\section*{Comments on the area scaling of dielectric lifetime between wires}

\paragraph{On the statement itself.}
Two combs of the same wires, the same spacing and the same porous low-$k$ dielectric have facing lengths $L_1$ and $L_2$. The wire height is constant, so the facing areas obey $A_2/A_1=L_2/L_1\equiv r$. Let $F$ be the cumulative fraction of failed combs at time $t$ under constant voltage and temperature, and let $\beta$ be the Weibull slope. For independent weakest links, the times at which the same fraction $F$ has failed obey
\begin{equation}
q\equiv\frac{t_2}{t_1}=\left(\frac{A_1}{A_2}\right)^{1/\beta}=r^{-1/\beta}.
\label{ratio}
\end{equation}
On a plot of $y=\ln[-\ln(1-F)]$ against $\ln t$, the line of the second comb lies higher by $\ln r$ and has the same slope. The comments below use a model comb with $L_1=$ 1 m, $L_2=$ 100 m and $\beta=$ 1.3.

\paragraph{On ``weakest link''.}
Divide the comb into $N=L/\ell$ identical, independent cells of length $\ell$. The comb survives if every cell survives, so its survival probability is the product of $N$ equal factors. Write the survival of one cell as $\exp[-(t/\tau)^\beta]$. Then
\begin{equation}
H\equiv-\ln(1-F)=\frac{L}{\ell}\left(\frac{t}{\tau}\right)^{\beta}.
\label{hazard}
\end{equation}
Setting $H=w\equiv-\ln(1-F)$ at a chosen $F$ and solving for time gives
\begin{equation}
t_F=\tau\left(\frac{\ell\,w}{L}\right)^{1/\beta}.
\label{life}
\end{equation}
The factors $\tau$, $\ell$ and $w$ cancel between two lengths, which proves (\ref{ratio}). The logarithm of (\ref{hazard}) is $y=\beta\ln(t/\tau)+\ln(L/\ell)$. At fixed time the shift is $\Delta y=\ln r$; at fixed fraction it is $\Delta\ln t=-(\ln r)/\beta$.

For the model comb, $q=$ 0.0289: the lifetime falls by a factor of 34.6. The upward shift is 4.61 and the shift to the left is 3.54, in natural logarithms. Because $\beta>1$, the lifetime falls by less than the factor $r$. The mean lifetime, which is the integral of $e^{-H}$ over time, scales by the same $q$, since a change of $L$ rescales the time variable.

\paragraph{On the units.}
The constants $\ell$ and $\tau$ enter (\ref{hazard}) through one combination,
\begin{equation}
H=K L t^\beta,\qquad K=\frac{1}{\ell\,\tau^\beta},
\end{equation}
with dimension length$^{-1}$\,time$^{-\beta}$. A product $K^aL^b$ has dimension length$^{b-a}$\,time$^{-\beta a}$. It is a time if $a=b=-1/\beta$. Hence
\begin{equation}
t_F=(KL)^{-1/\beta}\,g(F,\beta),
\end{equation}
and dimensional analysis fixes the exponent of $L$ once $K$ is the sole dimensional constant. The function $g=w^{1/\beta}$ needs the weakest-link calculation, but it cancels in (\ref{ratio}).

The cell length is therefore a matter of bookkeeping: doubling $\ell$ while multiplying $\tau$ by $2^{-1/\beta}$ leaves $K$ unchanged. The time $\eta=(KL)^{-1/\beta}$ is the characteristic life, at which $H=1$ and $F=1-1/e$.

\paragraph{On short and long extensions.}
Put $r=1+\varepsilon$ with $\varepsilon>0$. The binomial series gives the two regimes
\begin{equation}
q=1-\frac{\varepsilon}{\beta}+\frac{(1+\beta)\varepsilon^2}{2\beta^2}-\cdots
\quad(\varepsilon\ll1,\ \varepsilon\ll\beta),
\end{equation}
\begin{equation}
q=\varepsilon^{-1/\beta}\left(1-\frac{1}{\beta\varepsilon}+\cdots\right)
\quad(\varepsilon\gg1,\ \beta\varepsilon\gg1).
\end{equation}
The linear loss $\varepsilon/\beta$ reaches one at $\varepsilon=\beta$, where the linear estimate of the lifetime is zero. This marks the crossover in added length.

\paragraph{On a second length.}
Suppose each comb also has a fixed end structure whose hazard equals that of a length $\Lambda$ of facing wire. Then $H=K(L+\Lambda)t^\beta$ and
\begin{equation}
q_\Lambda=\left(\frac{L_1+\Lambda}{L_2+\Lambda}\right)^{1/\beta}.
\end{equation}
Expansion in the small length ratios gives
\begin{equation}
q_\Lambda=r^{-1/\beta}\left[1+\frac{\Lambda}{\beta}\left(\frac1{L_1}-\frac1{L_2}\right)+\cdots\right]
\quad(\Lambda\ll L_1,L_2),
\end{equation}
\begin{equation}
q_\Lambda=1-\frac{L_2-L_1}{\beta\Lambda}+\cdots
\quad(\Lambda\gg L_1,L_2).
\end{equation}
The local exponent is
\begin{equation}
-\frac{d\ln t_F}{d\ln L}=\frac1\beta\,\frac{L}{L+\Lambda}.
\end{equation}
It has half its long-comb value at $L=\Lambda$, the crossover. With an assumed $\Lambda=$ 0.1 m, the model gives $q_\Lambda=$ 0.0311, which is 1.08 times the value without ends. The leading correction predicts a factor of 1.08.

\paragraph{On steep and shallow slopes.}
Write $q=\exp[-(\ln r)/\beta]$. For $\beta\gg\ln r$,
\begin{equation}
q=1-\frac{\ln r}{\beta}+\frac{(\ln r)^2}{2\beta^2}-\cdots,
\end{equation}
so a steep distribution makes lifetime insensitive to length. For $\beta\to0$ at fixed $r>1$, $q$ vanishes faster than any power of $\beta$, because an exponential in $1/\beta$ outruns every power of $1/\beta$. The crossover is $\beta=\ln r$, where $q=1/e$. The model comb lies on the shallow side.

An error $\delta$ in the slope changes the prediction by
\begin{equation}
\delta(\ln q)=\frac{\ln r}{\beta^2}\,\delta\left(1-\frac{\delta}{\beta}+\cdots\right).
\end{equation}
An assumed $\delta=$ 0.1 multiplies the predicted $q$ by 1.29; the term linear in $\delta$ alone gives 1.31.

\paragraph{On ``fixed failure fraction''.}
Equation (\ref{life}) has two regimes in $F$. Since $w=F+F^2/2+\cdots$ for small $F$,
\begin{equation}
t_F=\eta\,F^{1/\beta}\left(1+\frac{F}{2\beta}+\cdots\right)\quad(F\ll1).
\end{equation}
For $F=1-u$ with $u\to0$, $t_F=\eta[\ln(1/u)]^{1/\beta}$, which grows without bound. The crossover is $w=1$, at $t_F=\eta$. A change of both length and fraction gives
\begin{equation}
\frac{t_2}{t_1}=\left(\frac{L_1w_2}{L_2w_1}\right)^{1/\beta}.
\end{equation}
Take an assumed characteristic life of 10⁸ s for the shorter comb. The longer comb then reaches $F=$ 0.01 at 8.41 × 10⁴ s. Length contributes the factor 0.0289 to this time, and the lower fraction contributes 0.0291.

\paragraph{On fixed time instead.}
At fixed $t$, additivity of $H$ gives
\begin{equation}
F_2=1-(1-F_1)^r=rF_1-\frac{r(r-1)}2F_1^2+\cdots,
\end{equation}
where the series is used for $rF_1\ll1$. In the opposite regime, $1-F_2=e^{-rw_1}$ tends to zero and $F_2$ saturates. The crossover $rw_1=1$ lies at $F_1=1-e^{-1/r}$. For $F_1=$ 0.01, the full expression gives $F_2=$ 0.634, whereas $rF_1=$ 1. The shift $\ln r$ therefore belongs to $\ln[-\ln(1-F)]$; the shift of $\ln F$ approaches it as $rF_1\to0$.

\paragraph{On the number of cells.}
Replace the Weibull cell by one with failure probability $p=(t/\tau)^\beta$ for $0\le t\le\tau$. Now $1-F=(1-p)^N$, so $p=1-e^{-w/N}$ and
\begin{equation}
t_F=\tau\left(\frac wN\right)^{1/\beta}\left(1-\frac{w}{2\beta N}+\cdots\right)\quad(w\ll N).
\end{equation}
The Weibull form emerges as $N\to\infty$ at fixed $w$. The ratio for $N_2=rN_1$ becomes
\begin{equation}
q_N=r^{-1/\beta}\left[1+\frac{w}{2\beta N_1}\left(1-\frac1r\right)+\cdots\right].
\end{equation}
For $w\gg N$, $p=1-e^{-w/N}$ tends to one and $t_F=\tau(1-e^{-w/N}/\beta+\cdots)$: the lifetime loses its length dependence. The crossover is $w=N$. With an assumed cell length of 1000 nm, the relative correction to $q$ at the median, $w=\ln2$, is 2.64 × 10⁻⁷. The vertical shift needs no correction, because $H=-N\ln(1-p)$ is proportional to $N$ at every $p$.

\paragraph{On ``independent''.}
Let all cells of one comb share a random factor $Z$ in their hazard, for instance through a spacing common to that comb. Take $Z$ from a gamma distribution of mean 1 and variance $\theta$, the same for both lengths, with cells independent at given $Z$. Averaging $e^{-ZH}$ over $Z$, with $H=KLt^\beta$ now the hazard at $Z=1$, gives
\begin{equation}
1-F=(1+\theta H)^{-1/\theta}.
\end{equation}
A fixed $F$ still fixes $H$, so (\ref{ratio}) survives with the cell slope $\beta$. The vertical shift does not:
\begin{equation}
\Delta y=\ln\frac{\ln(1+\theta rH_1)}{\ln(1+\theta H_1)}
=\ln r-\frac{\theta(r-1)H_1}{2}+\cdots\quad(\theta rH_1\ll1).
\end{equation}
For $\ln(\theta H_1)\gg\ln r$ it falls as $\ln r/\ln(\theta H_1)$. The longer comb departs first, at $\theta rH_1=1$. The local slope of the plot is
\begin{equation}
m=\frac{dy}{d\ln t}=\beta\,\frac{\theta H}{(1+\theta H)\ln(1+\theta H)},
\end{equation}
with limits $\beta(1-\theta H/2)$ for small $\theta H$ and $\beta/\ln(\theta H)$ for large.

With an assumed $\theta=$ 0.5 and $H_1=1$, the shift is 2.27 instead of 4.61, and the slope of the shorter comb is 1.07. Inserting this slope into (\ref{ratio}) in place of $\beta$ gives 0.0134 instead of 0.0289, too short a lifetime for the longer comb. The two shifts thus test different premises: independence of the cells fixes the vertical one, and a hazard proportional to $Lt^\beta$ at given $Z$ fixes the horizontal one.

The Weibull ordinate $y=\ln[-\ln(1-F)]$ is plotted against time for the combs of 1 m and 100 m, with independent cells and with a shared factor of variance $\theta=$ 0.5, at $\beta=$ 1.3 and an assumed characteristic life of 10⁸ s for the shorter comb at $Z=1$. The lines for independent cells stay parallel, whereas the curves with the shared factor bend over and approach each other vertically, the longer comb departing first. At any fixed $y$ the horizontal distance between the two combs is the same in both cases.

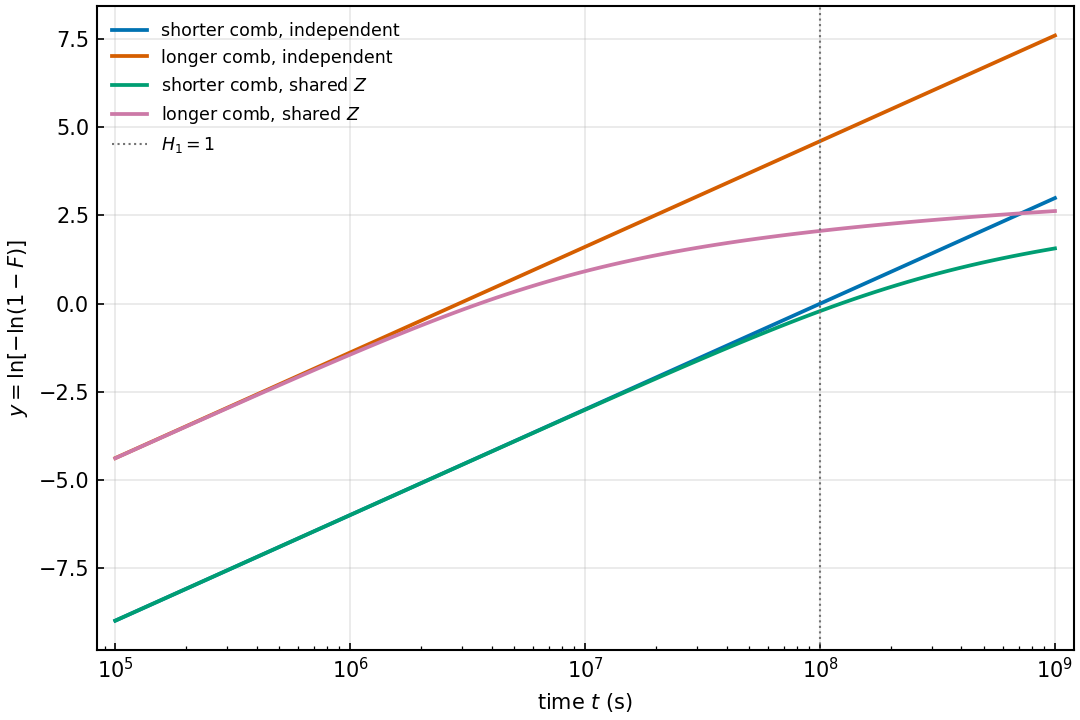

\paragraph{On where the regimes meet.}
The crossovers derived above take these values for the model comb. In the last row, $\eta_1$ is the characteristic life at $Z=1$, with the value assumed above.

\begin{center}
\begin{tabular}{lll}
Parameter & Condition & Value\\ \hline
Extended length & $L_2=L_1(1+\beta)$ & 2.30 m\\
End structure & $L=\Lambda$ & 0.1 m\\
Weibull slope & $\beta=\ln r$ & 4.61\\
Fraction at fixed time & $F_1=1-e^{-1/r}$ & 0.00995\\
Cells in shorter comb & $w=N_1$ & $w=$ 1.00 × 10⁶\\
Shared factor & $t=\eta_1(\theta r)^{-1/\beta}$ & 4.93 × 10⁶ s
\end{tabular}
\end{center}